\section*{Density-matrix decay in a metal: limits and scaling}

The one-particle density matrix of the free-electron gas decays as an oscillating inverse square of the distance at zero temperature, and exponentially at any positive temperature. The first law rules out exponentially localised occupied orbitals. In the degenerate gas the second sets the cutoff radius of the density matrix when the tolerated error is well below $3k_BT/E_F$, with $T$ the temperature and $E_F$ the Fermi energy.

\subsection*{Model and conventions}

The electrons do not interact and fill an infinite three-dimensional space with a uniform potential. They occupy one isotropic band of energy $\hbar^2k^2/2m$, with two spin states for each wave vector, and are in grand-canonical equilibrium at temperature $T$. The density $n$ is held fixed when $T$ changes, so the chemical potential $\mu$, measured from the band bottom, depends on $T$.

The density matrix is summed over spin and depends on the separation $r=|\mathbf r-\mathbf r'|$ of its two points. With $f$ the Fermi--Dirac occupation, integration over angles gives
\begin{equation}
\rho(r)=2\int\frac{d^3k}{(2\pi)^3}\,f\,e^{i\mathbf k\cdot(\mathbf r-\mathbf r')}
=\frac{1}{\pi^2r}\int_0^\infty k\sin(kr)\,f\,dk ,\qquad \rho(0)=n .
\label{eq:def}
\end{equation}
At every temperature we define the Fermi quantities by the density: $k_F=(3\pi^2n)^{1/3}$, $v_F=\hbar k_F/m$ and $E_F=\hbar^2k_F^2/2m$.

\subsection*{Dimensional analysis}

The six quantities $\rho$, $r$, $n$, $m$, $\hbar$ and $k_BT$ involve three dimensions: mass, length and time. They therefore form three independent dimensionless groups, which we choose as
\begin{equation}
g=\frac{\rho}{n},\qquad x=k_Fr,\qquad t=\frac{k_BT}{E_F}.
\end{equation}
With $q=k/k_F$ and $u=\mu/E_F$, Eq.~\eqref{eq:def} becomes
\begin{equation}
g(x,t)=\frac3x\int_0^\infty q\sin(qx)\,f\,dq,\qquad f=\frac{1}{e^{(q^2-u)/t}+1}.
\label{eq:g}
\end{equation}
The condition $g(0,t)=3\int_0^\infty q^2f\,dq=1$ fixes $u(t)$. Density, mass and temperature enter the shape of $g$ through the single combination $t\propto mTn^{-2/3}$, so heating the gas and diluting it lead to the same limit.

Besides $1/k_F$ we use two thermal lengths,
\begin{equation}
\lambda=\sqrt{\frac{2\pi\hbar^2}{mk_BT}}=\frac{1}{k_F}\sqrt{\frac{4\pi}{t}},\qquad
\xi_0=\frac{\hbar v_F}{\pi k_BT}=\frac{1}{k_F}\,\frac{2}{\pi t},
\end{equation}
and the scaled distance
\begin{equation}
y=\frac{r}{\xi_0}=\frac{\pi k_BTr}{\hbar v_F}=\frac{\pi tx}{2}.
\end{equation}
For $t\to0$ the lengths are ordered as $1/k_F\ll\lambda\ll\xi_0$. Any function of $t$ divided by $k_F$ is a length, so dimensional analysis leaves the decay length open, and the integral has to be evaluated.

\subsection*{Zero temperature}

At $t=0$ the occupation is one for $q<1$ and zero for $q>1$. Integration by parts in Eq.~\eqref{eq:g} gives
\begin{equation}
g_0(x)=\frac{3(\sin x-x\cos x)}{x^3},\qquad\text{that is,}\qquad
\rho(r)=3n\,\frac{j_1(k_Fr)}{k_Fr},
\label{eq:zero}
\end{equation}
where $j_1$ is the spherical Bessel function of order one. For $x\ll1$ the Taylor series is
\begin{equation}
g_0=1-\frac{x^2}{10}+O(x^4).
\end{equation}
For large distances we insert $n=k_F^3/3\pi^2$ and order the two terms of Eq.~\eqref{eq:zero} by powers of $r$:
\begin{equation}
\rho(r)=-\frac{k_F\cos k_Fr}{\pi^2r^2}+\frac{\sin k_Fr}{\pi^2r^3}.
\label{eq:power}
\end{equation}
The first term is the boundary term of the partial integration at $q=1$, so it comes from the jump of the occupation at the Fermi surface. The amplitude of the second term is $1/x$ times that of the first. The crossover from the central peak to the oscillating tail thus lies at $x$ of order one. The peak ends at the first positive root of $\tan x=x$, which is $x_1=4.49$.

\subsection*{Low temperature at fixed distance}

With the reduced energy $\epsilon=q^2$, Eq.~\eqref{eq:g} reads $g=\int_0^\infty h(\epsilon)f\,d\epsilon$, where $h=3\sin(x\sqrt\epsilon)/2x$. For $t\to0$ at fixed $x$ the Sommerfeld expansion gives
\begin{equation}
g=\int_0^u h\,d\epsilon+\frac{\pi^2t^2}{6}h'(u)+O(t^4).
\end{equation}
At $x=0$ we have $h=\tfrac{3}{2}\sqrt\epsilon$, and the normalisation $1=u^{3/2}+\pi^2t^2/(8\sqrt u)+O(t^4)$ yields
\begin{equation}
u=1-\frac{\pi^2t^2}{12}+O(t^4).
\label{eq:mu}
\end{equation}
For general $x$, the shift of $u$ changes $g$ by $-\pi^2t^2\sin x/(8x)$, and the term in $h'$ adds $\pi^2t^2\cos x/8$. Their sum is proportional to $g_0$:
\begin{equation}
g=g_0(x)\left(1-\frac{\pi^2t^2x^2}{24}\right)+O(t^4)
=g_0(x)\left(1-\frac{y^2}{6}\right)+O(t^4).
\label{eq:somm}
\end{equation}
The relative correction grows with distance and is governed by $y$. However small $t$ is, it reaches order one at $r\sim\xi_0$, so the tail needs a representation that holds for all $y$.

\subsection*{The sum over Matsubara poles}

The integrand of Eq.~\eqref{eq:g} is even in $q$, so
\begin{equation}
g=\frac{3}{2x}\,\mathrm{Im}\int_{-\infty}^{\infty}q\,e^{iqx}f\,dq .
\end{equation}
For $t>0$ the occupation has simple poles at $q^2=u\pm iw_l$, where $w_l=(2l+1)\pi t$, $l=0,1,2,\dots$, are the Matsubara energies in units of $E_F$. The poles in the upper half-plane are $q=\pm a_l+ib_l$, with
\begin{equation}
a_l=\sqrt{\frac{\sqrt{u^2+w_l^2}+u}{2}},\qquad
b_l=\sqrt{\frac{\sqrt{u^2+w_l^2}-u}{2}},\qquad 2a_lb_l=w_l .
\label{eq:ab}
\end{equation}
For $x>0$ we close the contour with large arcs that pass midway between the poles. On these arcs $f$ is bounded. Near the real axis it falls as a Gaussian, and elsewhere $e^{iqx}$ falls exponentially, so the arc integrals tend to zero.

The residue of $f$ at a pole $q$ is $-t/2q$, and that of the integrand is $-(t/2)e^{iqx}$. Each pair of poles contributes $-2\pi it\,e^{-b_lx}\cos a_lx$ to the integral. Hence, for all $t>0$ and $x>0$,
\begin{equation}
g(x,t)=-\frac{3\pi t}{x}\sum_{l=0}^\infty e^{-b_lx}\cos a_lx .
\label{eq:poles}
\end{equation}
Since $b_l$ increases with $l$, the first pair dominates as $x\to\infty$:
\begin{equation}
\rho(r)\simeq-\frac{2mk_BT}{\pi\hbar^2r}\,e^{-r/\xi}\cos(a_0k_Fr),\qquad
\xi=\frac{1}{k_Fb_0}=a_0\,\xi_0 .
\label{eq:tail}
\end{equation}
The last equality follows from $2a_0b_0=\pi t$. The leading correction, from $l=1$, has the relative amplitude $e^{-(b_1-b_0)x}$.

The limits of low temperature and large distance do not commute. If $T\to0$ is taken first, $r^2\rho$ keeps oscillating with amplitude $k_F/\pi^2$ at large $r$. If $r\to\infty$ is taken first, $r^2\rho$ tends to zero.

\subsection*{The degenerate gas: $t\ll1$}

For $w_l\ll1$ we expand $a_l+ib_l=\sqrt{u+iw_l}$ and use Eq.~\eqref{eq:mu}:
\begin{equation}
a_l=1+\pi^2t^2\left[\frac{(2l+1)^2}{8}-\frac1{24}\right]+O(t^4),\qquad
b_l=\frac{(2l+1)\pi t}{2}+O(t^3).
\label{eq:abexp}
\end{equation}
Setting $l=0$ gives the decay length with its leading correction,
\begin{equation}
\xi=\frac{\hbar v_F}{\pi k_BT}\left[1+\frac{\pi^2t^2}{12}+O(t^4)\right].
\label{eq:xi}
\end{equation}
The wave number of the oscillation in Eq.~\eqref{eq:tail} rises above $k_F$ by the same factor.

To connect this tail to the power law, let $t\to0$ and $x\to\infty$ at fixed $y$. Poles whose $w_l$ is of order one or more are then damped exponentially in $x$, and Eq.~\eqref{eq:abexp} serves for the rest. It gives $b_lx=(2l+1)y+O(x^{-2})$ and
\begin{equation}
\cos a_lx=\cos x-\frac{y^2}{x}\left[\frac{(2l+1)^2}{2}-\frac16\right]\sin x+O(x^{-2}).
\end{equation}
The sums required are a geometric series and its second derivative with respect to $y$:
\begin{equation}
\sum_{l=0}^\infty e^{-(2l+1)y}=\frac{1}{2\sinh y},\qquad
\sum_{l=0}^\infty(2l+1)^2e^{-(2l+1)y}=\frac{1}{2\sinh y}+\frac{1}{\sinh^3y}.
\end{equation}
The prefactor in Eq.~\eqref{eq:poles} equals $-6y/x^2$, and therefore
\begin{equation}
g=-\frac{3}{x^2}A(y)\cos x+\frac{3}{x^3}B(y)\sin x+O(x^{-4}),\qquad
A=\frac{y}{\sinh y},\quad B=A^3+\frac{y^2A}{3}.
\label{eq:scaling}
\end{equation}
In dimensional form the leading term is
\begin{equation}
\rho(r)\simeq-\frac{k_F\cos k_Fr}{\pi^2r^2}\,\frac{y}{\sinh y}.
\label{eq:main}
\end{equation}
The factor $y/\sinh y$ is thus the sum over all the poles. The first pair alone gives $2ye^{-y}$, which carries the decay length $\xi_0$. The two limits of the factor are
\begin{equation}
A=1-\frac{y^2}{6}+O(y^4)\quad(y\ll1),\qquad
A=2ye^{-y}\left(1+e^{-2y}+\dots\right)\quad(y\gg1).
\end{equation}
For small $y$ the function $B$ also starts as $1-y^2/6$, so Eq.~\eqref{eq:scaling} reproduces Eqs.~\eqref{eq:power} and \eqref{eq:somm}. For large $y$ the factor $y$ turns the prefactor $r^{-2}$ into the $r^{-1}$ of Eq.~\eqref{eq:tail}.

We locate the thermal crossover at $A=1/2$, which gives $y_{1/2}=2.18$. The first pair of poles misses the fraction $e^{-2y}$ of $A$, and at the crossover this fraction is already down to $1.3$ per cent. One length $\xi_0$ contains $k_F\xi_0/2\pi=1/(\pi^2t)$ periods of the oscillation.

The term in $B$ acts to first order as a phase shift, which replaces $\cos x$ by $\cos(x+\varphi)$ with
\begin{equation}
\varphi=\frac{B}{xA}=\frac{A^2}{x}+\frac{\pi^2t^2x}{12}.
\end{equation}
The first part is small for $x\gg1$. The second is the accumulated shift $(a_0-1)x$, and it reaches one radian at
\begin{equation}
r_\varphi=\frac{12}{\pi^2t^2k_F}=\frac{6}{\pi t}\,\xi_0 .
\end{equation}
Equation~\eqref{eq:main} therefore holds for $1/k_F\ll r\ll r_\varphi$, and Eq.~\eqref{eq:tail} holds for $r\gg\xi_0$. These ranges overlap when $t\ll1$.

\subsection*{The hot or dilute gas: $t\gg1$}

Write $L=-\mu/k_BT=-u/t$ and $z=e^{-L}$. For $z<1$ the occupation expands as $f=\sum_{j\ge1}(-1)^{j+1}z^je^{-jq^2/t}$, and each term of Eq.~\eqref{eq:g} is a Gaussian integral:
\begin{equation}
g=\frac1\eta\sum_{j=1}^\infty\frac{(-1)^{j+1}z^j}{j^{3/2}}\,e^{-s/j},\qquad
s=\frac{tx^2}{4}=\frac{\pi r^2}{\lambda^2},\qquad
\eta=\frac{4}{3\sqrt\pi\,t^{3/2}}=\frac{n\lambda^3}{2}.
\label{eq:fug}
\end{equation}
For small $\eta$ the normalisation gives $z=\eta+\eta^2/2^{3/2}+O(\eta^3)$. At fixed $s$ we then have
\begin{equation}
g=e^{-s}+\frac{\eta}{2^{3/2}}\left(e^{-s}-e^{-s/2}\right)+O(\eta^2).
\label{eq:hot}
\end{equation}
The leading term is a Gaussian whose width is set by $\lambda$ and is independent of the density. The correction decays more slowly. The terms $j=1$ and $j=2$ of Eq.~\eqref{eq:fug} become equal in magnitude at $s=2L+3\ln2$, so the Gaussian regime ends near
\begin{equation}
r_c=\lambda\sqrt{\frac{2L+3\ln2}{\pi}} .
\end{equation}
The far tail is again Eq.~\eqref{eq:tail}. Inserting $u=-Lt$ in Eq.~\eqref{eq:ab} gives its decay length for either sign of $L$, and the expansion for a dilute gas:
\begin{equation}
\xi=\frac{\lambda}{\sqrt{2\pi\left(\sqrt{L^2+\pi^2}+L\right)}}
\simeq\frac{\lambda}{\sqrt{4\pi L}}\left(1-\frac{\pi^2}{8L^2}\right)\quad(L\gg\pi).
\label{eq:xiL}
\end{equation}

We place the crossover between the degenerate and the dilute gas at $\mu=0$. There $a_0=b_0$, so the wave number of the tail equals its decay rate, and $\xi=\lambda/(\pi\sqrt2)$. The series of Eq.~\eqref{eq:fug} at $z=1$ and $s=0$ gives $\eta=(1-2^{-1/2})\zeta(3/2)$, with $\zeta$ the Riemann zeta function. The crossover therefore lies at
\begin{equation}
t_0=\left[\frac{4}{3\sqrt\pi\,(1-2^{-1/2})\,\zeta(3/2)}\right]^{2/3}=0.989 .
\end{equation}
At fixed temperature this corresponds to the density $n_0=n(t/t_0)^{3/2}$, which depends on $m$ and $T$ alone. Because $\mu$ increases with $n$, Eq.~\eqref{eq:xiL} shows that $\xi$ increases with $n$ at fixed $T$. The growth is logarithmically slow for $n\ll n_0$, where $L\simeq\ln(1/\eta)$, and follows $\xi\propto n^{1/3}/(mT)$ for $n\gg n_0$.

\subsection*{Consequences for localised orbitals and cutoffs}

At $T=0$ the operator $\rho/2$ is the projector on the occupied space. Suppose this space has an orthonormal basis with $|\chi_i(\mathbf r)|\le Ce^{-\kappa|\mathbf r-\mathbf R_i|}$, with common constants $C$ and $\kappa>0$ and a bounded number of centres $\mathbf R_i$ in any ball of unit radius. From $\rho=2\sum_i\chi_i(\mathbf r)\chi_i^*(\mathbf r')$ and the triangle inequality,
\begin{equation}
|\rho|\le2C^2e^{-\kappa|\mathbf r-\mathbf r'|/2}\sum_ie^{-\kappa|\mathbf r-\mathbf R_i|/2}.
\end{equation}
The remaining sum is bounded, so $\rho$ would decay exponentially, in contradiction with Eq.~\eqref{eq:power}. No unitary mixing of the occupied plane waves produces such orbitals. At $T>0$ the decay is exponential, but $f^2\ne f$, so $\rho/2$ is no longer a projector on a set of occupied orbitals.

To measure the error of setting $\rho$ to zero beyond a radius $R$, define the discarded weight
\begin{equation}
W(R)=\frac{1}{2n}\int_{r>R}\rho^2\,d^3r=\frac{2}{3\pi}\int_X^\infty x^2g^2\,dx,\qquad X=k_FR .
\end{equation}
By Parseval's theorem $W(0)=3\int_0^\infty q^2f^2\,dq$. This is $1$ at $t=0$. Since $f-f^2=-t\,\partial f/\partial\epsilon$, it is $1-3t/2$ to first order in $t$.

At zero temperature we insert Eq.~\eqref{eq:zero}, write $\cos^2x=(1+\cos2x)/2$ and integrate the oscillating parts by parts:
\begin{equation}
W=\frac{3}{\pi X}-\frac{3\sin2X}{2\pi X^2}+O(X^{-3}).
\end{equation}
A tolerance $W=\delta\ll1$ thus requires $R\simeq\frac{3}{\pi k_F\delta}$. The sphere of radius $R$ holds $N=4X^3/9\pi$ electrons, so $N$ grows as $\delta^{-3}$.

For $0<t\ll1$ the same steps applied to Eq.~\eqref{eq:main} give, to leading order in $1/X$ at fixed $Y=R/\xi_0$,
\begin{equation}
W\simeq\frac{3t}{2}\int_Y^\infty\frac{dy}{\sinh^2y}=\frac{3t}{e^{2Y}-1},\qquad
R\simeq\frac{\xi_0}{2}\ln\left(1+\frac{3t}{\delta}\right).
\label{eq:cut}
\end{equation}
The crossover in the tolerance lies at $\delta=3t$. For $\delta\gg3t$ the radius is the zero-temperature one times $1-3t/2\delta$, to first order. For $\delta\ll3t$ it is $(\xi_0/2)[\ln(3t/\delta)+\delta/3t+\dots]$, and $N$ scales as $t^{-3}\ln^3(3t/\delta)$.

The second moment of the weight follows from Eq.~\eqref{eq:main} and $\int_0^\infty A^2dy=\pi^2/6$. To leading order in $t$,
\begin{equation}
\frac{1}{2n}\int r^2\rho^2\,d^3r\simeq\frac{3}{\pi k_F^2}\int_0^\infty A^2\,dx=\frac{1}{tk_F^2}=\frac{\lambda^2}{4\pi}.
\end{equation}
The root-mean-square range of the weight therefore diverges as $T^{-1/2}$ on cooling, while the decay length diverges as $T^{-1}$.

\subsection*{Numbers for model conductors}

Take $T=300$ K and two model systems. The metal line has an assumed density $n=8.0 \times 10^{22}$ cm$^{-3}$ and an assumed mass equal to the free-electron mass $m_e$. The doped semiconductor layer has a single band with an assumed density $n=1.0 \times 10^{20}$ cm$^{-3}$ and an assumed mass $m=0.3\,m_e$. All results below are properties of these models. The value of $a_0$ comes from Eq.~\eqref{eq:ab}, with $u$ found numerically from the normalisation.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Metal line & Doped layer\\
\hline
$k_F$ (nm$^{-1}$) & $13.3$ & $1.44$\\
$v_F$ (m/s) & $1.54 \times 10^{6}$ & $5.54 \times 10^{5}$\\
$E_F$ (eV) & $6.77$ & $0.262$\\
$t$ & $0.00382$ & $0.0987$\\
First zero, $x_1/k_F$ (nm) & $0.337$ & $3.13$\\
$\lambda$ (nm) & $4.30$ & $7.86$\\
$\xi_0$ (nm) & $12.5$ & $4.49$\\
Thermal crossover, $y_{1/2}\xi_0$ (nm) & $27.2$ & $9.78$\\
$r_\varphi$ (nm) & $6260$ & $86.9$\\
$\xi/\xi_0-1=a_0-1$ & $1.20 \times 10^{-5}$ & $0.00774$\\
Leading term, $\pi^2t^2/12$ & $1.20 \times 10^{-5}$ & $0.00802$\\
$n_0$ (cm$^{-3}$) & $1.92 \times 10^{19}$ & $3.15 \times 10^{18}$\\
\hline
\end{tabular}
\end{center}

Both models lie on the degenerate side of $t_0$, and in both $\xi_0$ is within one per cent of $\xi$. They differ in the extent of the power-law regime: the number of periods in one length $\xi_0$ is $26.5$ in the metal line and $1.03$ in the doped layer.

For the metal line, the envelope of $\rho/n$ is $3/x^2$ at zero temperature and $(3/x^2)A(y)$ at $300$ K:

\begin{center}
\begin{tabular}{ccccc}
\hline
$r$ (nm) & $y$ & $A$ & $3/x^2$ & $(3/x^2)A(y)$\\
\hline
$1$ & $0.0800$ & $0.999$ & $0.0169$ & $0.0169$\\
$10$ & $0.800$ & $0.901$ & $1.69 \times 10^{-4}$ & $1.52 \times 10^{-4}$\\
$100$ & $8.00$ & $0.00539$ & $1.69 \times 10^{-6}$ & $9.10 \times 10^{-9}$\\
\hline
\end{tabular}
\end{center}

Out to $10$ nm, temperature lowers the envelope by less than a factor of two, so the fall over that range is chiefly the power law.

Compared with the zero-temperature law $3/x^2$, the envelope $(3/x^2)A(y)$ of the metal line at $300$ K is almost unchanged at short distances, is halved at the thermal crossover $y_{1/2}\xi_0=27.2$ nm, and falls exponentially beyond it. The plot also shows the first pair of poles alone, with $2ye^{-y}$ in place of $A$. This term lies well below the full envelope for $r\ll\xi_0=12.5$ nm, but merges with it near the crossover and carries the whole tail.

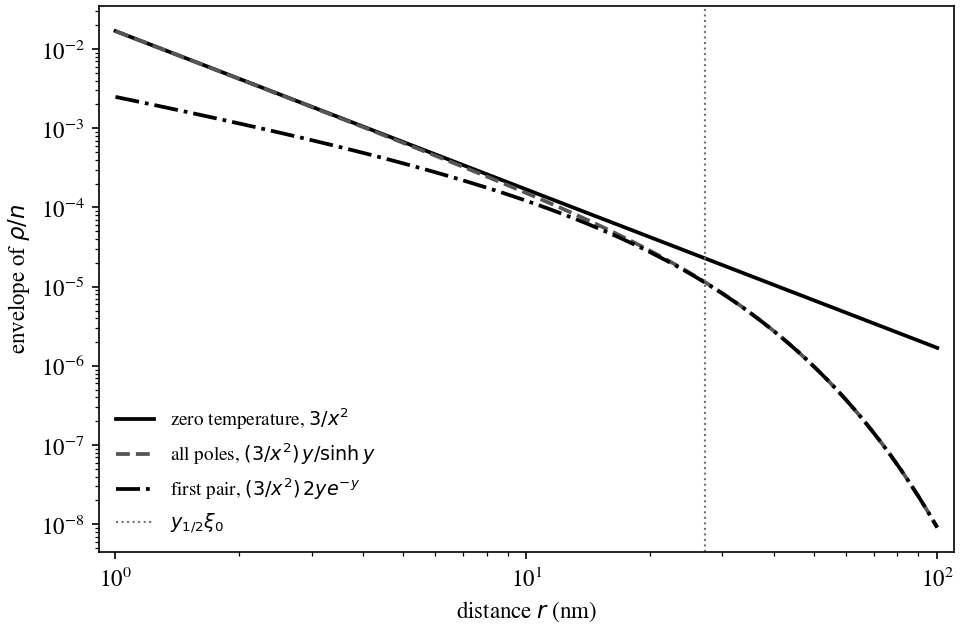

The crossover tolerance of the metal line is $3t=0.0115$. For $\delta=0.001$, Eq.~\eqref{eq:cut} gives $R=15.8$ nm, against $71.6$ nm at zero temperature, and the sphere holds $1.3 \times 10^{6}$ electrons. Tightening the tolerance to $\delta=1 \times 10^{-5}$ raises the radius to $44.1$ nm, against $7160$ nm at zero temperature.

Diluting the doped layer to an assumed $n=1.0 \times 10^{16}$ cm$^{-3}$ at the same mass and temperature takes it across $t_0$, to $t=45.8$ and $L=6.02$. Its density matrix then follows the Gaussian of Eq.~\eqref{eq:hot}, with $\lambda$ unchanged and $\eta=0.00243$. The Gaussian regime ends near $r_c=16.7$ nm, and the far tail decays with $\xi=0.876$ nm.